\section*{Question}

I measure the Hall voltage of a Bi$_2$Te$_3$ thermoelectric bar in vacuum at 300 K and average over both signs of current and field. Which thermal voltages survive the average, how large are they relative to the Hall voltage, and how do they scale with the material coefficients, the heat sinking, the bar width and the measuring frequency?

\section*{Answer}

The Ettingshausen voltage survives. For a steady current, if no heat leaves through the sides and the ends are held at equal temperatures, its size relative to the Hall voltage is
\begin{equation}
|\varepsilon|,\qquad \varepsilon=\frac{SNT}{\kappa R_H}.
\end{equation}
If Peltier heat sets up a temperature difference between the ends, Nernst and Righi--Leduc voltages survive as well. Both cases follow from linear transport.

\subsection*{Conventions and derivation}

The current density $J$ runs along $x$, the field $B$ along $z$, and the Hall voltage is taken along $y$. The bar is long compared with its width $w$ and isotropic in the $xy$ plane. All leads are of one material, and $S$ is the Seebeck coefficient of the bar minus that of the leads. The heat flux $q$ is likewise counted relative to the heat that the same current carries in the leads. With $J_y=0$,
\begin{align}
E_y&=R_HBJ+S\,\partial_yT+NB\,\partial_xT,\\
q_y&=TNBJ-\kappa\,\partial_yT+\kappa MB\,\partial_xT,\\
q_x&=STJ-\kappa\,\partial_xT-\kappa MB\,\partial_yT.
\end{align}
Here $E_y$ includes the lead contribution, $N$ is the Nernst coefficient, $M$ the Righi--Leduc coefficient and $\kappa$ the thermal conductivity at zero current. The Onsager relation $\Pi_{yx}(B)=T\alpha_{xy}(-B)$, together with in-plane isotropy, puts the same $N$ into $E_y$ and $q_y$.

Let $\partial_xT=G$ be a gradient that does not change sign with the current, such as an imposed one or one from Joule heat. Setting $q_y=0$ gives
\begin{equation}
\partial_yT=\frac{TNBJ}{\kappa}+MBG .
\end{equation}
The transverse field, with a misalignment term $aJ$ added, is then
\begin{equation}
E_y=\Big(R_H+\frac{SNT}{\kappa}\Big)BJ+aJ+(N+SM)BG .
\end{equation}
The average
\begin{equation}
\tfrac14\big[E_y(J,B)-E_y(-J,B)-E_y(J,-B)+E_y(-J,-B)\big]
\end{equation}
keeps what is odd in both $J$ and $B$. It removes the misalignment term, which is even in $B$, and the Nernst and Righi--Leduc terms in $G$, which are even in $J$. What remains is $R_H(1+\varepsilon)BJ$.

\subsection*{Dimensional analysis}

The five quantities $S,N,T,\kappa,R_H$ involve kg, m, s, A and K. Their matrix of exponents has rank 4, so they form one independent dimensionless group, which is $\varepsilon$. If the relative error depends on these five quantities alone, as in the derivation above, it must be a function $F(\varepsilon)$. The derivation gives $F(\varepsilon)=\varepsilon$. Heat exchange, bar dimensions and frequency add further groups, which are treated below.

\subsection*{Numbers for the bar}

The lattice thermal conductivity is 1.6 W\,m$^{-1}$\,K$^{-1}$ at 300 K (compiled value, Toher 2017). The other coefficients are assumed, so the results are those of a model bar:
\begin{itemize}
\item electronic thermal conductivity $\kappa_e=$ 0.7 W\,m$^{-1}$\,K$^{-1}$
\item $S=$ 0.2 mV\,K$^{-1}$
\item $N=$ 0.001 mV\,K$^{-1}$\,T$^{-1}$
\item $R_H=$ 0.25 cm$^3$\,C$^{-1}$
\item $M=$ 0.008 T$^{-1}$
\end{itemize}
With $\kappa=\kappa_L+\kappa_e=$ 2.30 W\,m$^{-1}$\,K$^{-1}$, the result is $\varepsilon=$ 0.104. A carrier density computed as $1/(eR)$ from the averaged voltage comes out as 0.906 times the value that $R_H$ itself gives.

\subsection*{Material coefficients: small and large}

The averaged measurement returns $R=R_H+SNT/\kappa$. The apparent density scales as
\begin{equation}
\frac{1}{1+\varepsilon}\simeq
\begin{cases}
1-\varepsilon+\varepsilon^2, & |\varepsilon|\ll1,\\[2pt]
\varepsilon^{-1}-\varepsilon^{-2}, & |\varepsilon|\gg1 .
\end{cases}
\end{equation}
Small $S$, $N$ or $T$, and large $\kappa$ or $|R_H|$, lead to the first line. The opposite limits lead to the second, where the reading is $SNT/\kappa$ with $R_H$ as its leading correction. When $R_H$ tends to zero at fixed $S,N,T,\kappa$, the relative error diverges while the absolute error stays constant. For negative $\varepsilon$ the reading changes sign at $\varepsilon=-1$.

The crossover is $|\varepsilon|=1$. Varying one coefficient and holding the other four at the model values places it here:

\begin{center}
\begin{tabular}{lll}
Varied & Crossover & Value in the model\\ \hline
$S$ & $\kappa R_H/(NT)$ & 1.92 mV\,K$^{-1}$\\
$N$ & $\kappa R_H/(ST)$ & 0.00958 mV\,K$^{-1}$\,T$^{-1}$\\
$T$ & $\kappa R_H/(SN)$ & 2875 K\\
$\kappa$ & $SNT/R_H$ & 0.240 W\,m$^{-1}$\,K$^{-1}$\\
$R_H$ & $SNT/\kappa$ & 0.0261 cm$^3$\,C$^{-1}$
\end{tabular}
\end{center}

The conductivity has a crossover of its own at $\kappa_e=\kappa_L$. At fixed $S,N,T,R_H$,
\begin{equation}
\varepsilon\simeq\frac{SNT}{\kappa_LR_H}\Big(1-\frac{\kappa_e}{\kappa_L}\Big)\ (\kappa_e\ll\kappa_L),\qquad
\varepsilon\simeq\frac{SNT}{\kappa_eR_H}\Big(1-\frac{\kappa_L}{\kappa_e}\Big)\ (\kappa_e\gg\kappa_L).
\end{equation}
The model has $\kappa_e/\kappa_L=$ 0.438, on the lattice side of this crossover.

\subsection*{Heat sinking of the ends}

Peltier heat produces a longitudinal gradient that is odd in $J$. Let each end, for a bar of length $\ell$, exchange heat with a sink through a conductance $h_c$ per area, with both sinks at the same temperature. To first order in $J$ and lowest order in $B$, the flux $q_x$ is uniform, and the ends sit at $\pm\ell\,\partial_xT/2$ from the sink temperature. Hence
\begin{equation}
STJ-\kappa\,\partial_xT=\tfrac12h_c\ell\,\partial_xT
\;\Rightarrow\;
\partial_xT=\frac{\lambda STJ}{\kappa},\quad
\lambda=\frac{1}{1+\beta},\quad \beta=\frac{h_c\ell}{2\kappa}.
\end{equation}
Putting this gradient into $E_y$, with $q_y=0$, gives the total relative error
\begin{equation}
\Delta=\varepsilon+\lambda(\varepsilon+\delta),\qquad \delta=\frac{S^2MT}{\kappa R_H}.
\end{equation}
The added $\varepsilon$ is the Nernst voltage of the Peltier gradient, and $\delta$ is its Righi--Leduc voltage. The two regimes are
\begin{equation}
\Delta\simeq
\begin{cases}
2\varepsilon+\delta-\beta(\varepsilon+\delta), & \beta\ll1,\\[2pt]
\varepsilon+(\varepsilon+\delta)/\beta, & \beta\gg1,
\end{cases}
\end{equation}
with the crossover at $\beta=1$.

For $\ell=$ 10 mm the crossover lies at $h_c=2\kappa/\ell=$ 460 W\,m$^{-2}$\,K$^{-1}$. An assumed contact of 10000 W\,m$^{-2}$\,K$^{-1}$ has $\beta=$ 21.7 and $\Delta=$ 0.116. With thermally isolated ends the low-field error is $2\varepsilon+\delta=$ 0.376, more than three times $\varepsilon$. Reversing current and field removes none of it.

The contact conductance $h_c$ is varied in the plot of the low-field error $\Delta$ for a steady current without side losses, with $\ell=$ 10 mm, $T=$ 300 K and the material coefficients held at their model values. The error falls from $2\varepsilon+\delta$ for isolated ends towards $\varepsilon$ for well-sunk ones, and at $\beta=1$ it lies midway between the two.

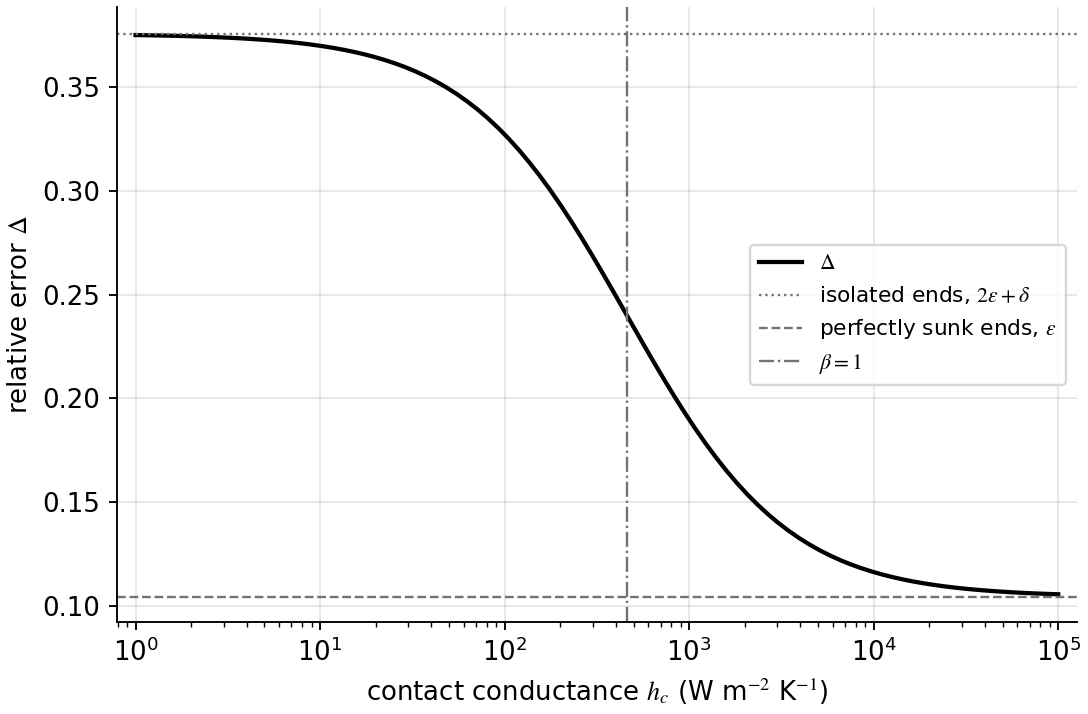

\subsection*{Field strength}

With perfectly sunk ends, $\partial_xT$ has no part odd in $J$, and $\Delta=\varepsilon$ holds at any field if the coefficients are taken at that field. With isolated ends, $q_x=q_y=0$ are two linear equations for the gradients. For field-independent coefficients their solution gives
\begin{equation}
\Delta=\frac{2\varepsilon+\delta-MN^2TB^2/(\kappa R_H)}{1+M^2B^2}.
\end{equation}
At small $MB$ the leading correction to $2\varepsilon+\delta$ is
\begin{equation}
-B^2\Big[M^2(2\varepsilon+\delta)+\frac{MN^2T}{\kappa R_H}\Big],
\end{equation}
and at large $MB$ the error tends to $-N^2T/(\kappa R_HM)$. The crossover $MB=1$ lies at 125 T in the model, where the high-field limit is −0.0652. At 1 T the field lowers $\Delta$ by 2.8 × 10⁻⁵.

\subsection*{Side losses and frequency}

Now take perfectly sunk ends, a bar of thickness $d$, a heat-exchange coefficient $h$ on the side, top and bottom faces, and a current at angular frequency $\omega$. Let $\theta(y)$ be the amplitude of the temperature change, taken as uniform across the thickness, and $C$ the heat capacity per volume. Then
\begin{equation}
\kappa\theta''=\Big(\frac{2h}{d}+i\omega C\Big)\theta,\qquad
TNBJ-\kappa\theta'(w/2)=h\,\theta(w/2).
\end{equation}
The solution odd in $y$ is proportional to $\sinh(2uy/w)$. It multiplies $\varepsilon$ by
\begin{equation}
f=\frac{\tanh u}{u+b\tanh u},\qquad
u^2=\frac{w^2}{4\kappa}\Big(\frac{2h}{d}+i\omega C\Big),\qquad b=\frac{hw}{2\kappa}.
\end{equation}

\textbf{Steady current.} For $\omega=0$ the ratio $s=b/u=\sqrt{hd/(2\kappa)}$ does not depend on $w$, and
\begin{equation}
f\simeq1-\frac{u^2}{3}-b\ \ (u,b\ll1),\qquad
f\simeq\frac{1}{u(1+s)}\Big(1-\frac{2e^{-2u}}{1+s}\Big)\ \ (u\gg1).
\end{equation}
A narrow bar shows the full error, and in a wide one the error falls as $1/w$. The crossover $u=1$ lies at $w=\sqrt{2\kappa d/h}$.

In vacuum the faces lose heat by radiation. For small temperature differences from surroundings that enclose the bar and absorb all radiation, $h=4e_r\sigma_{\mathrm{SB}}T^3$. An assumed emissivity $e_r=$ 0.5 gives $h=$ 3.06 W\,m$^{-2}$\,K$^{-1}$. For $w=$ 2 mm and $d=$ 1 mm, radiation lowers $\varepsilon$ by the fraction 0.00221. The crossover width is 38.8 mm.

\textbf{Alternating current.} With $h=0$ and $v=w\sqrt{\omega C/(2\kappa)}$, one has $u=(1+i)v/2$. The part of $f$ in phase with the current is
\begin{equation}
\operatorname{Re}f=\frac{\sinh v+\sin v}{v(\cosh v+\cos v)}
\simeq
\begin{cases}
1-v^4/30, & v\ll1,\\[2pt]
v^{-1}\big[1-2e^{-v}(\cos v-\sin v)\big], & v\gg1 .
\end{cases}
\end{equation}
Low frequencies leave the error in place. At high frequencies its in-phase part falls as $\omega^{-1/2}$, because heat has no time to cross the bar. The crossover, defined by $\operatorname{Re}f=1/2$, lies at $v=$ 2.50. With an assumed $C=$ 1.2 J\,cm$^{-3}$\,K$^{-1}$ this is a frequency of 0.950 Hz. At 17 Hz, $\operatorname{Re}f=$ 0.0947 and the in-phase Ettingshausen error drops from 0.104 to 0.00988.

\subsection*{What this means for the measurement}

Current and field reversal isolates $R_H(1+\Delta)$. Sinking the ends to $\beta\gg1$ and $\beta\gg|\delta/\varepsilon|$ reduces $\Delta$ to $\varepsilon$. Raising the frequency to $v\gg1$ then suppresses the in-phase part of $\varepsilon$ as $1/v$.